The Bruggeman equation for spherical metal grains (permittivity $\varepsilon_1$, volume fraction $f_1$) in a lossless host $\varepsilon_h$ is quadratic in the effective permittivity $\varepsilon$. With fields varying as $e^{-i\omega t}$, passivity requires $\operatorname{Im}\varepsilon\ge0$. The principal square root violates this once the continuously followed phase of the discriminant passes $\pi$. In the map, that happens above a threshold $\rho(f_1)$, which is independent of the metal's loss. The grains are a Drude model with rough, nitride-like parameters.

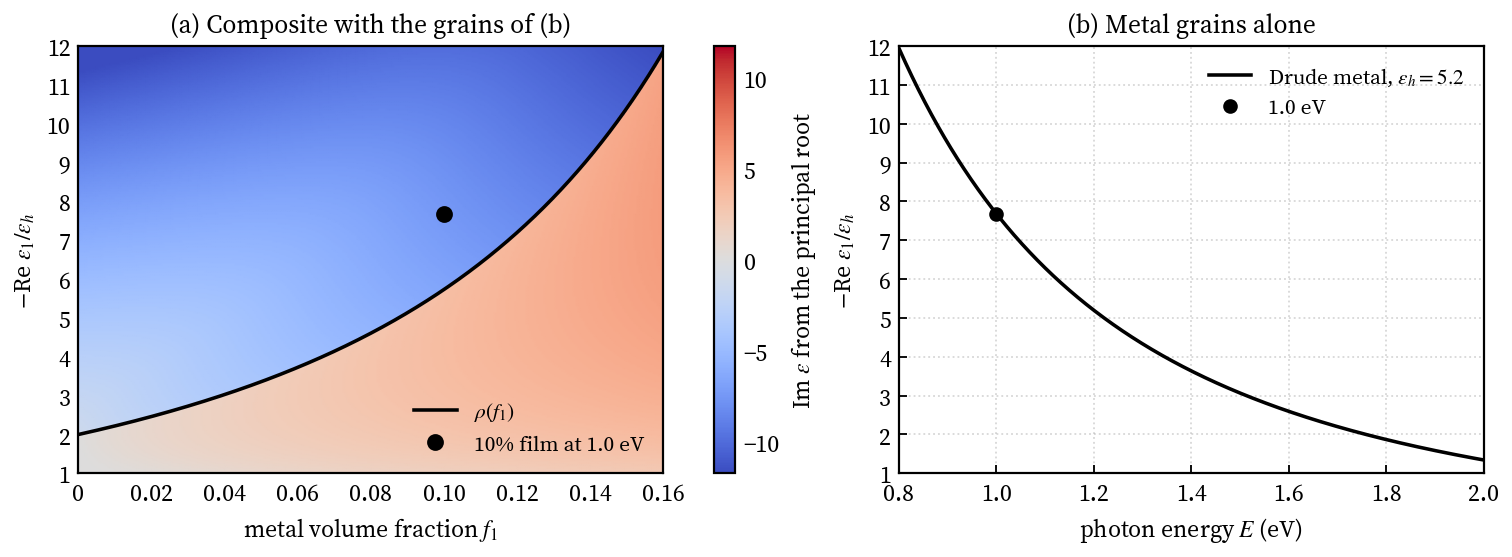

The energy at which a computed spectrum switches from false gain to absorption can be found without solving for $\varepsilon$. At fixed composition, rising photon energy means descending a vertical line in (a). For the 10% film, go down from the dot to the black curve, carry that height across to the curve in (b), and drop to the energy axis. The switch comes near 1.15 eV.

There the false real part meets the true one, with a kink but no jump. On the boundary the square root is purely imaginary, so both roots share $\operatorname{Re}\varepsilon=\varepsilon_h/(1-3f_1)$, here $5.2/0.7\approx7.4$. Only $\operatorname{Im}\varepsilon$ jumps, by the difference between the colours on the two sides of the curve.